# Margin comments on the feedback crossbar solver

## 1. "The crossbar is placed in the feedback path"

*What is connected to what, and what is assumed?*

The task is to solve $Ax^*=b$, where $A$ is a real $n\times n$ matrix with entries $A_{ij}\ge 0$. The premises are these.

- Cell $(i,j)$ is a fixed linear conductance $G_0A_{ij}$ between the output of amplifier $j$ and row wire $i$.
- Row wire $i$ is joined to the inverting input of amplifier $i$, whose other input is grounded. The inputs draw no current.
- A source of voltage $-V_r b_i$ feeds row $i$ through a conductance $G_0$. Here $V_r$ is a reference voltage and $b$ is dimensionless.
- Wires and amplifier outputs have no resistance, and the row nodes have no capacitance.
- Each amplifier is linear with a single pole. If $u_i$ is the voltage at its inverting input and $v_i$ its output voltage, then
$$\frac{1}{\omega_0}\frac{dv_i}{dt}+v_i=-L_0u_i ,$$
where $L_0>0$ is the dc gain and $\omega_0$ the pole, an angular frequency.

The gain–bandwidth product is $\omega_t=L_0\omega_0$, and the computed vector is $x_i=v_i/V_r$.

## 2. "The row is a virtual ground"

*If $u_i$ were zero, the amplifier equation would leave no drive. What is $u_i$?*

Kirchhoff's current law at row $i$ reads
$$G_0(-V_rb_i-u_i)+\sum_jG_0A_{ij}(V_rx_j-u_i)=0 .$$
The conductance $G_0$ cancels. Collecting the terms in $u_i$ gives
$$u_i=V_r\,U_{ii}\,(Ax-b)_i,\qquad U_{ii}=\frac{1}{1+S_i},\qquad S_i=\sum_jA_{ij}.$$
So the row voltage is the residual of the linear system, attenuated by a divider. The "1" in the denominator is the input conductance, and $S_i$ is the load of the row's cells.

Inserting $u_i$ into the amplifier equation and dividing by $V_r$ gives
$$\boxed{\frac{dx}{dt}=-\omega_tU(Ax-b)-\omega_0x}$$
with $U$ the diagonal matrix of the $U_{ii}$. The sign is that of negative feedback: a positive residual lowers the output of its own amplifier.

## 3. "The circuit converges if the eigenvalues are positive"

*Eigenvalues of which matrix, and how positive?*

A steady state $x_s$ satisfies $(UA+I/L_0)x_s=Ub$. Suppose that it exists, and put $e=x-x_s$. Subtracting the steady equation removes $b$:
$$\frac{de}{dt}=-(\omega_tUA+\omega_0I)\,e .$$
If $\lambda$ is an eigenvalue of $UA$, then $-(\omega_t\lambda+\omega_0)$ is an eigenvalue of this linear system. Every solution decays to zero if and only if all these numbers have negative real part, which means
$$\operatorname{Re}\lambda>-\frac{1}{L_0}\quad\text{for every eigenvalue }\lambda\text{ of }UA .$$
Under this condition $UA+I/L_0$ has no zero eigenvalue, so $x_s$ does exist and is unique.

The simpler condition $\operatorname{Re}\lambda>0$ is sufficient for every $L_0>0$. It also makes $UA$, and hence $A$, invertible, so that the wanted $x^*$ exists.

A small case shows the sign at work. For
$$A=\begin{pmatrix}1&2\\2&1\end{pmatrix}$$
both row sums are 3, so $U=I/4$ and $UA$ has the eigenvalues $3/4$ and $-1/4$. The system $Ax=b$ has a unique solution, yet the circuit diverges from its steady state when $L_0>4$.

## 4. "Diagonal dominance guarantees stability"

*Dominance is a property of $A$. Why does it survive multiplication by $U$?*

Let $R_i=\sum_{j\ne i}A_{ij}$, and let $A$ be strictly diagonally dominant: $A_{ii}>R_i$ in every row. Multiplication by $U$ from the left scales a whole row by one positive factor, so it preserves this inequality. By Gershgorin's theorem each eigenvalue of $UA$ lies in at least one disc with centre $U_{ii}A_{ii}$ and radius $U_{ii}R_i$. Therefore
$$\operatorname{Re}\lambda\ \ge\ g=\min_i\frac{A_{ii}-R_i}{1+A_{ii}+R_i}>0 .$$
The far side of the disc gives a second bound,
$$|\lambda|\le\max_i\frac{S_i}{1+S_i}<1 .$$
Thus no mode of the solver has a decay rate above $\omega_t+\omega_0$.

## 5. "A covariance matrix has real eigenvalues"

*$A$ is symmetric, but $UA$ need not be. Are its eigenvalues real?*

From here on let $A$ be symmetric and positive definite. Strict dominance with a positive diagonal ensures the second property for a symmetric matrix, by Gershgorin's theorem applied to $A$ itself.

Write $D=U^{-1}$, a diagonal matrix with entries $D_{ii}=1+S_i$, and define
$$H=D^{-1/2}AD^{-1/2}=D^{1/2}(UA)D^{-1/2}.$$
The second form shows that $H$ and $UA$ are similar, so they share their eigenvalues. The first form shows that $H$ is symmetric and positive definite. Hence the eigenvalues of $UA$ are real and positive. Order them as $0<\lambda_1\le\lambda_2\le\dots\le\lambda_n$.

The lowest one has the variational form
$$\lambda_1=\min_{y\ne0}\frac{y^TAy}{y^TDy},$$
which follows from the Rayleigh quotient of $H$ with the substitution $z=D^{1/2}y$.

## 6. "The settling time is set by the smallest eigenvalue"

*In what norm, and with what prefactor?*

Put $z=D^{1/2}e$. The error equation becomes
$$\frac{dz}{dt}=-(\omega_tH+\omega_0I)z .$$
Expand $z(0)=\sum_kc_kq_k$ in orthonormal eigenvectors $q_k$ of $H$. Then
$$|z(t)|^2=\sum_kc_k^2e^{-2(\omega_t\lambda_k+\omega_0)t}\le e^{-2(\omega_t\lambda_1+\omega_0)t}\,|z(0)|^2 .$$
Since $|z|^2=e^TDe$, the natural measure of error is $\|e\|_D=\sqrt{e^TDe}$. In this norm the prefactor is 1, and equality holds when the initial error lies along the slowest mode.

Define the settling time $t_\varepsilon$ as the least time after which $\|e\|_D$ is at most $\varepsilon$ times its initial value for every initial error, with $0<\varepsilon<1$. Then
$$\boxed{t_\varepsilon=\frac{\ln(1/\varepsilon)}{\omega_t\lambda_1+\omega_0}}$$
Dropping $\omega_0$ gives $\ln(1/\varepsilon)/(\omega_t\lambda_1)$, which is longer by the factor $1+1/(L_0\lambda_1)$.

*And the ordinary Euclidean norm?* Let $d_{\min}$ and $d_{\max}$ be the extreme entries of $D$. From $d_{\min}|e|^2\le\|e\|_D^2\le d_{\max}|e|^2$ follows
$$\frac{|e(t)|}{|e(0)|}\le\sqrt{\frac{d_{\max}}{d_{\min}}}\;e^{-(\omega_t\lambda_1+\omega_0)t}.$$
An additional wait of
$$\Delta t=\frac{\ln(d_{\max}/d_{\min})}{2(\omega_t\lambda_1+\omega_0)}$$
is therefore enough to secure the same $\varepsilon$ in the Euclidean norm.

## 7. "Finite gain leaves a small error"

*The circuit settles, but on which vector?*

Multiply the steady equation by $D$ to get $(A+D/L_0)x_s=b$. Subtracting $Ax^*=b$ leaves
$$\boxed{x_s-x^*=-\frac{1}{L_0}A^{-1}U^{-1}x_s}$$
The unknown $x_s$ still stands on the right. To remove it, let $z_s=D^{1/2}x_s$ and $z^*=D^{1/2}x^*$. The steady equation becomes $(H+I/L_0)z_s=Hz^*$, so along each eigenvector
$$z_{s,k}=\frac{L_0\lambda_k}{1+L_0\lambda_k}z^*_k,\qquad z_{s,k}-z^*_k=-\frac{z^*_k}{1+L_0\lambda_k}.$$
Replacing $x_s$ by $x^*$ in the boxed formula would give $-z^*_k/(L_0\lambda_k)$, which is too large by the factor $1+1/(L_0\lambda_k)$. The two agree to first order in $1/L_0$.

Because $\lambda_1$ is the smallest eigenvalue,
$$\|x_s-x^*\|_D\le\frac{\|x^*\|_D}{1+L_0\lambda_1}.$$
The same eigenvalue thus limits both speed and accuracy.

## 8. "After settling, the output is the solution"

*How do the two errors combine?*

Let the outputs start at $x(0)=0$. The initial transient error is $-x_s$, and the mode factors of comment 7 give $\|x_s\|_D\le\|x^*\|_D$. The triangle inequality then yields
$$\frac{\|x(t)-x^*\|_D}{\|x^*\|_D}\le e^{-(\omega_t\lambda_1+\omega_0)t}+\frac{1}{1+L_0\lambda_1}.$$
Waiting reduces the first term. The second does not depend on time.

## 9. "The settling time stays bounded as the matrix grows"

*For which family of matrices can this be shown?*

Consider the covariance matrix of $n$ quantities in a row, each of unit variance, with correlation falling geometrically with distance:
$$A_{ij}=\rho^{|i-j|},\qquad 0<\rho<\tfrac13 .$$
Summing the two geometric series on either side of the diagonal gives
$$S_i=\frac{1+\rho-\rho^{\,i}-\rho^{\,n+1-i}}{1-\rho},\qquad i=1,\dots,n .$$
Hence $R_i=S_i-1<2\rho/(1-\rho)<1$, and the matrix is strictly dominant for every $n$. The bound of comment 4 decreases with $R_i$, so inserting the upper limit of $R_i$ gives $\lambda_1>(1-3\rho)/2$.

A sharper bound uses the function
$$f(\theta)=\sum_{m=-\infty}^{\infty}\rho^{|m|}e^{im\theta}=\frac{1-\rho^2}{1-2\rho\cos\theta+\rho^2}.$$
The series converges absolutely, so term-by-term integration is allowed and, for real $y$,
$$y^TAy=\frac{1}{2\pi}\int_0^{2\pi}f(\theta)\Big|\sum_ky_ke^{ik\theta}\Big|^2d\theta .$$
The denominator of $f$ is largest at $\theta=\pi$, where $f=(1-\rho)/(1+\rho)$. With Parseval's theorem,
$$y^TAy\ge\frac{1-\rho}{1+\rho}\,|y|^2 .$$
On the other side, $D_{ii}=1+S_i<2/(1-\rho)$, so $y^TDy<2|y|^2/(1-\rho)$ for $y\ne0$. The variational form of $\lambda_1$ now gives
$$\lambda_1>\frac{(1-\rho)^2}{2(1+\rho)} .$$
The size $n$ has dropped out. For this family $t_\varepsilon$ stays below $2(1+\rho)\ln(1/\varepsilon)/[\omega_t(1-\rho)^2]$, however large the array.

## 10. "For example, a covariance matrix of size 100"

*What do the formulas give in numbers?*

Take a model system: film thickness is read at $n=$ 100 sites along a line on a wafer, and the normalised covariance has the form of comment 9 with an assumed $\rho=$ 0.25. The amplifiers have an assumed dc gain $L_0=$ 10⁴ and an assumed gain–bandwidth product $\omega_t=$ 6 × 10⁷ s⁻¹. The required transient error is $\varepsilon=$ 10⁻³.

**Stability.** The dominance bound is $(1-3\rho)/2=$ 0.125, and the sharper bound is 0.22500. Diagonalising the full matrix $UA$ gives $\lambda_1=$ 0.22504. All eigenvalues are positive, so the circuit is stable.

**Settling.** The settling time is
$$t_\varepsilon=\frac{\ln(1/\varepsilon)}{\omega_t\lambda_1+\omega_0},$$
which equals 0.511 µs. With $d_{\min}=$ 2.33 and $d_{\max}=$ 2.67, the extra wait that secures the Euclidean norm is 4.94 ns.

**Gain error.** The bound $1/(1+L_0\lambda_1)$ is 4.442 × 10⁻⁴.

**A complete run.** Let $b_i=(-1)^i$ and $x(0)=0$. Propagating the error equation with the matrix exponential up to $t_\varepsilon$ gives the following relative errors in the $D$ norm.

| Quantity | Value | Bound |
|---|---|---|
| transient, $\Vert x-x_s\Vert_D/\Vert x_s\Vert_D$ | 9.85 × 10⁻⁴ | 10⁻³ |
| finite gain, $\Vert x_s-x^*\Vert_D/\Vert x^*\Vert_D$ | 4.424 × 10⁻⁴ | 4.442 × 10⁻⁴ |
| total, $\Vert x-x^*\Vert_D/\Vert x^*\Vert_D$ | 0.00143 | 0.00144 |

Each value respects its bound. The transient comes within a tenth of its limit, so for this alternating $b$ the settling time cannot be shortened much: the model solver needs 0.511 µs to reach its steady state to the required $\varepsilon$.

*How long does waiting still improve the guaranteed accuracy?* The plot shows the bound of comment 8 on the total error against time for three dc gains, with $\lambda_1$ replaced by its lower bound from comment 9 and with $\rho=$ 0.25 and $\omega_t=$ 6 × 10⁷ s⁻¹ held fixed. The curves fall almost together at first, then each levels off at its gain error: a higher gain lowers this floor, but it takes longer to reach.

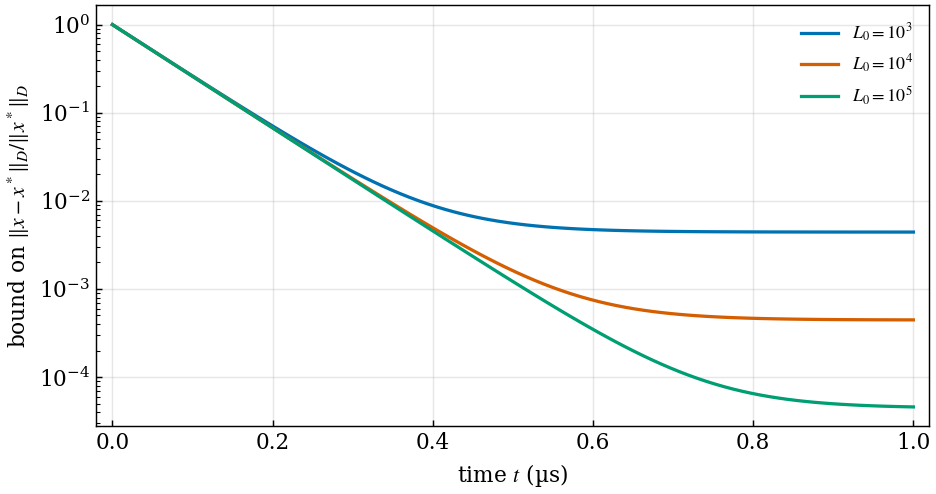

